\section*{Delta barrier at the centre of a box}

\subsection*{Problem}

A particle of mass $m$ moves on $0<x<L$ between impenetrable walls. A barrier of zero width stands at the centre, so that
\begin{equation}
H=-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}+g\,\delta\!\left(x-\tfrac{L}{2}\right),\qquad \psi(0)=\psi(L)=0,\qquad g\ge 0 .
\label{eq:H}
\end{equation}
The strength $g$ has the dimension of energy times length. The levels without the barrier are
\begin{equation}
E_n^{(0)}=\frac{n^2\pi^2\hbar^2}{2mL^2},\qquad \psi_n^{(0)}(x)=\sqrt{\frac{2}{L}}\,\sin\frac{n\pi x}{L},\qquad n=1,2,3,\dots
\label{eq:E0}
\end{equation}
and $E_n(g)$ denotes the level that starts from $E_n^{(0)}$ at $g=0$ and varies continuously with $g$.

\begin{enumerate}
\item[(a)] Find the matching conditions at the barrier and show that every energy is positive.
\item[(b)] Show that the levels with even $n$ are unshifted and find the condition that fixes those with odd $n$.
\item[(c)] Show that each odd level rises with $g$ and tends to the even level above it.
\item[(d)] Expand the odd levels to second order in $g$.
\item[(e)] Obtain the same two corrections from Rayleigh--Schr\"odinger perturbation theory.
\item[(f)] Evaluate the three lowest levels for an electron in a model semiconductor quantum well with a thin barrier layer at its centre.
\end{enumerate}

\subsection*{Solution to (a): matching and sign of the energy}

The wavefunction is continuous. Integrate $H\psi=E\psi$ from $L/2-\eta$ to $L/2+\eta$ and let $\eta\to0$. The integral of $E\psi$ vanishes because $\psi$ is bounded, and the delta function contributes $g\,\psi(L/2)$. Hence the slope jumps by
\begin{equation}
\psi'\!\left(\tfrac{L}{2}^+\right)-\psi'\!\left(\tfrac{L}{2}^-\right)=\frac{2mg}{\hbar^2}\,\psi\!\left(\tfrac{L}{2}\right).
\label{eq:jump}
\end{equation}

Away from the centre, $-\frac{\hbar^2}{2m}\psi''=E\psi$. Multiply by $\psi^*$ and integrate by parts over each half of the box. The wall terms vanish, and the two terms at the centre combine to $\frac{\hbar^2}{2m}\psi^*(L/2)$ times the slope jump. With \eqref{eq:jump} this gives
\begin{equation}
E\int_0^L|\psi|^2dx=\frac{\hbar^2}{2m}\int_0^L|\psi'|^2dx+g\left|\psi\!\left(\tfrac{L}{2}\right)\right|^2 .
\label{eq:positive}
\end{equation}
The right-hand side is non-negative for $g\ge0$. It could vanish only if $\psi'=0$ on both halves, and the wall conditions would then make $\psi$ zero everywhere. Therefore $E>0$, and one may write
\begin{equation}
E=\frac{\hbar^2k^2}{2m},\qquad k>0 .
\label{eq:k}
\end{equation}

\subsection*{Solution to (b): the two classes of levels}

The solutions that satisfy the wall conditions are
\begin{equation}
\psi(x)=\begin{cases}A\sin kx, & 0\le x\le L/2,\\ B\sin k(L-x), & L/2\le x\le L.\end{cases}
\label{eq:psi}
\end{equation}
Continuity at the centre requires
\begin{equation}
(A-B)\sin\frac{kL}{2}=0 ,
\label{eq:cont}
\end{equation}
which leaves two cases.

\textbf{First case: $\sin(kL/2)=0$.} Then $k=2j\pi/L$ with $j=1,2,\dots$, and $\psi(L/2)=0$. The slope jump in \eqref{eq:jump} is zero, so
\begin{equation}
kA\cos j\pi=-kB\cos j\pi ,\qquad\text{hence } B=-A .
\end{equation}
Since $-\sin(2j\pi-kx)=\sin kx$, the two pieces join into $A\sin(2j\pi x/L)$ on the whole box. These are the unperturbed states with $n=2j$, and their energies do not contain $g$:
\begin{equation}
E_n(g)=E_n^{(0)}\qquad (n\ \text{even}).
\label{eq:even}
\end{equation}
The barrier stands at a node of these states.

\textbf{Second case: $\sin(kL/2)\neq0$.} Then $A=B$, and the state is symmetric about the centre. The slopes on the two sides are $\mp kA\cos(kL/2)$, with the upper sign on the right, so \eqref{eq:jump} becomes
\begin{equation}
-2kA\cos\frac{kL}{2}=\frac{2mg}{\hbar^2}\,A\sin\frac{kL}{2}.
\end{equation}
Division by twice $A\sin(kL/2)$, which is non-zero, gives
\begin{equation}
\boxed{\,k\cot\frac{kL}{2}=-\frac{mg}{\hbar^2}\,}\qquad (n\ \text{odd}).
\label{eq:cot}
\end{equation}
At $g=0$ the cotangent vanishes, so $kL/2=n\pi/2$ with $n$ odd. This identifies the solutions of \eqref{eq:cot} as the odd levels.

\subsection*{Solution to (c): motion of the odd levels}

Introduce the dimensionless quantities
\begin{equation}
\theta=\frac{kL}{2},\qquad \beta=\frac{mgL}{2\hbar^2},\qquad E=\frac{2\hbar^2\theta^2}{mL^2}.
\label{eq:scaled}
\end{equation}
Condition \eqref{eq:cot} then reads
\begin{equation}
f(\theta)\equiv-\theta\cot\theta=\beta .
\label{eq:f}
\end{equation}
The derivative of $f$ is
\begin{equation}
f'(\theta)=-\cot\theta+\frac{\theta}{\sin^2\theta}=\frac{2\theta-\sin2\theta}{2\sin^2\theta}>0 ,
\label{eq:fprime}
\end{equation}
because $\sin2\theta<2\theta$ for $\theta>0$.

Let $n=2q-1$ with $q=1,2,\dots$. On the interval $(q-1)\pi<\theta<q\pi$ the function $f$ increases, passes through zero at $\theta=n\pi/2$, and tends to $+\infty$ as $\theta\to q\pi=(n+1)\pi/2$ from below. For each $\beta\ge0$ the interval therefore contains exactly one root, and it satisfies
\begin{equation}
\frac{n\pi}{2}\le\theta<\frac{(n+1)\pi}{2},\qquad\text{so that}\qquad E_n^{(0)}\le E_n(g)<E_{n+1}^{(0)} .
\label{eq:bracket}
\end{equation}
Since $f$ increases, so does its inverse: the root rises with $\beta$, and the energy rises with $g$. As $\beta\to\infty$ the root tends to the upper end of its range, which gives
\begin{equation}
\boxed{\,\lim_{g\to\infty}E_n(g)=E_{n+1}^{(0)}\,}\qquad(n\ \text{odd}).
\label{eq:limit}
\end{equation}

The approach to this limit follows by setting $\theta=q\pi-\varepsilon$. Then $\cot\theta=-\cot\varepsilon$, and \eqref{eq:f} becomes $\tan\varepsilon=(q\pi-\varepsilon)/\beta$. For large $\beta$ this yields $\varepsilon=q\pi/\beta+O(\beta^{-2})$. Because the energy is proportional to $\theta^2$,
\begin{equation}
E_n(g)=E_{n+1}^{(0)}\left(1-\frac{\varepsilon}{q\pi}\right)^2
=E_{n+1}^{(0)}\left[1-\frac{4\hbar^2}{mgL}+O(g^{-2})\right].
\label{eq:strong}
\end{equation}
The odd level and the even level above it thus form a pair whose splitting falls as $1/g$.

The levels $n=1$ and $n=3$ climb steeply at first and then ever more slowly towards the horizontal lines of $n=2$ and $n=4$, which the barrier leaves unshifted. The plot shows these four energies in units of $E_1^{(0)}$ against the dimensionless strength $\beta$, with the odd levels taken from the roots of \eqref{eq:f}; in these units the curves hold for any $m$ and $L$.

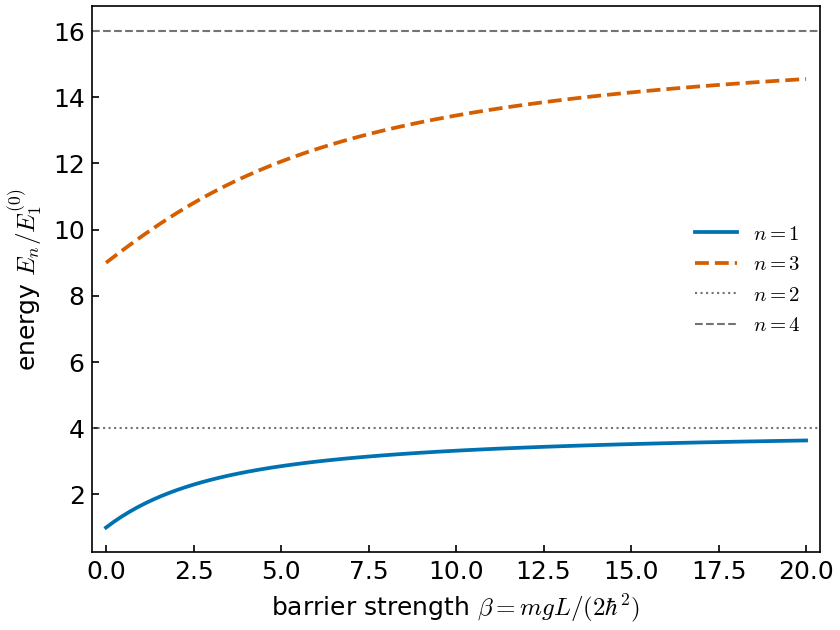

\textbf{Check on the slope.} From \eqref{eq:scaled} and \eqref{eq:fprime},
\begin{equation}
\frac{dE_n}{dg}=\frac{4\hbar^2\theta}{mL^2}\,\frac{1}{f'(\theta)}\,\frac{mL}{2\hbar^2}
=\frac{4\theta\sin^2\theta}{L\,(2\theta-\sin2\theta)} .
\label{eq:slope}
\end{equation}
The Hellmann--Feynman theorem for a normalised eigenstate requires this to equal $|\psi(L/2)|^2$. Normalisation of the symmetric state gives
\begin{equation}
1=2|A|^2\int_0^{L/2}\sin^2kx\,dx=\frac{|A|^2L}{2}\left(1-\frac{\sin2\theta}{2\theta}\right),
\label{eq:norm}
\end{equation}
and $|\psi(L/2)|^2=|A|^2\sin^2\theta$ reproduces \eqref{eq:slope}. The level rises at a rate set by the probability density at the barrier. This rate is $|\psi_n^{(0)}(L/2)|^2$ at $g=0$, where $\sin^2\theta=1$ and $\sin2\theta=0$, and it tends to zero as $g\to\infty$, where $\sin\theta\to0$.

\subsection*{Solution to (d): expansion for a weak barrier}

Put $\theta=\theta_n+\delta$ with $\theta_n=n\pi/2$ and $n$ odd. Since $\cos\theta_n=0$, one has $\cot(\theta_n+\delta)=-\tan\delta$, and \eqref{eq:f} becomes
\begin{equation}
(\theta_n+\delta)\tan\delta=\beta .
\label{eq:delta}
\end{equation}
The left-hand side is analytic at $\delta=0$ with derivative $\theta_n\ne0$ there. By the implicit function theorem, $\delta$ is a power series in $\beta$ near $\beta=0$, beginning with
\begin{equation}
\delta=\frac{\beta}{\theta_n}+O(\beta^2).
\label{eq:delta1}
\end{equation}
With $\tan\delta=\delta+O(\delta^3)$, equation \eqref{eq:delta} reads
\begin{equation}
\theta_n\delta+\delta^2=\beta+O(\beta^3).
\end{equation}
This relation gives $\theta^2$ directly:
\begin{align}
\theta^2&=\theta_n^2+2\theta_n\delta+\delta^2
=\theta_n^2+2(\theta_n\delta+\delta^2)-\delta^2 \nonumber\\
&=\theta_n^2+2\beta-\frac{\beta^2}{\theta_n^2}+O(\beta^3).
\label{eq:theta2}
\end{align}
Multiplication by $2\hbar^2/(mL^2)$ converts the three terms into
\begin{equation}
\frac{2\hbar^2}{mL^2}\,\theta_n^2=E_n^{(0)},\qquad
\frac{2\hbar^2}{mL^2}\,2\beta=\frac{2g}{L},\qquad
\frac{2\hbar^2}{mL^2}\,\frac{\beta^2}{\theta_n^2}=\frac{2mg^2}{n^2\pi^2\hbar^2}.
\end{equation}
Hence
\begin{equation}
\boxed{\,E_n(g)=E_n^{(0)}+\frac{2g}{L}-\frac{2mg^2}{n^2\pi^2\hbar^2}+O(g^3)\,}\qquad(n\ \text{odd}).
\label{eq:series}
\end{equation}
The first-order shift is the same for all odd levels. The second-order term is negative and falls as $1/n^2$.

\subsection*{Solution to (e): the perturbation sums}

The matrix elements of the barrier between unperturbed states are
\begin{equation}
V_{pn}=\frac{2g}{L}\sin\frac{p\pi}{2}\,\sin\frac{n\pi}{2}.
\label{eq:V}
\end{equation}
They vanish if $p$ or $n$ is even, in agreement with \eqref{eq:even}. If both are odd, each sine has modulus one, so $|V_{pn}|^2=V_{nn}^2$. The first-order correction for odd $n$ is $V_{nn}$, which is the first-order term of \eqref{eq:series}. The unperturbed levels are non-degenerate, so the second-order correction is
\begin{equation}
E_n^{(2)}=\sum_{p\neq n}\frac{|V_{pn}|^2}{E_n^{(0)}-E_p^{(0)}}
=-\frac{8mg^2}{\pi^2\hbar^2}\,S_n,\qquad
S_n=\sum_{\substack{p\ \text{odd}\\ p\neq n}}\frac{1}{p^2-n^2}.
\label{eq:E2}
\end{equation}

To evaluate $S_n$, write $p=2j-1$ and $n=2q-1$ and use partial fractions:
\begin{equation}
\frac{1}{p^2-n^2}=\frac{1}{2n}\left(\frac{1}{p-n}-\frac{1}{p+n}\right)
=\frac{1}{4n}\left(\frac{1}{j-q}-\frac{1}{j+q-1}\right).
\end{equation}
Let $h_r=\sum_{s=1}^{r}1/s$, with $h_0=0$. Summation over $j=1,\dots,J$ with $j\neq q$ and $J>q$ gives
\begin{align}
\sum_{j\neq q}\frac{1}{j-q}&=h_{J-q}-h_{q-1},\\
\sum_{j\neq q}\frac{1}{j+q-1}&=h_{J+q-1}-h_{q-1}-\frac1n .
\end{align}
The last term removes the excluded value $j=q$, for which $j+q-1=n$. In the difference the terms $h_{q-1}$ cancel. The difference $h_{J+q-1}-h_{J-q}$ consists of $2q-1$ terms, each at most $1/(J-q+1)$, so it vanishes as $J\to\infty$. What remains is
\begin{equation}
S_n=\frac{1}{4n}\cdot\frac1n=\frac{1}{4n^2},\qquad
E_n^{(2)}=-\frac{2mg^2}{n^2\pi^2\hbar^2},
\label{eq:S}
\end{equation}
which is the second-order term of \eqref{eq:series}.

\subsection*{Solution to (f): a quantum well with a central barrier layer}

The model is an electron with an assumed effective mass of 0.07 free-electron masses, the same throughout the structure, in a hard-walled well of assumed width 10 nm. The layer at the centre has an assumed height of 0.5 eV and an assumed thickness of 0.3 nm. It is represented by a delta barrier of equal area,
\begin{equation}
g=U_0w ,
\end{equation}
where $U_0$ is the height and $w$ the thickness. This gives $g=$ 0.150 eV\,nm and, from \eqref{eq:scaled}, $\beta=$ 0.689.

For $n=1$ and $n=3$, equation \eqref{eq:f} is solved numerically in the intervals given by \eqref{eq:bracket}. The roots are $\theta=$ 1.9160 and $\theta=$ 4.8534. The table compares the resulting energies with the terms of \eqref{eq:series}; all energies are in meV.

\begin{center}
\begin{tabular}{lrrr}
\hline
 & $n=1$ & $n=2$ & $n=3$\\
\hline
$E_n^{(0)}$ & 53.72 & 214.87 & 483.47\\
First-order term & 30.00 & none & 30.00\\
Second-order term & -4.19 & none & -0.47\\
Sum to second order & 79.53 & 214.87 & 513.00\\
From the root of \eqref{eq:f} & 79.92 & 214.87 & 512.84\\
\hline
\end{tabular}
\end{center}

The second-order sum differs from the root value by 0.49 percent for $n=1$ and by 0.032 percent for $n=3$.

The barrier raises the two odd levels and leaves the even level between them unshifted. The separation $E_2-E_1$ therefore falls from 161.2 meV to 135.0 meV, while $E_3-E_2$ grows from 268.6 meV to 298.0 meV.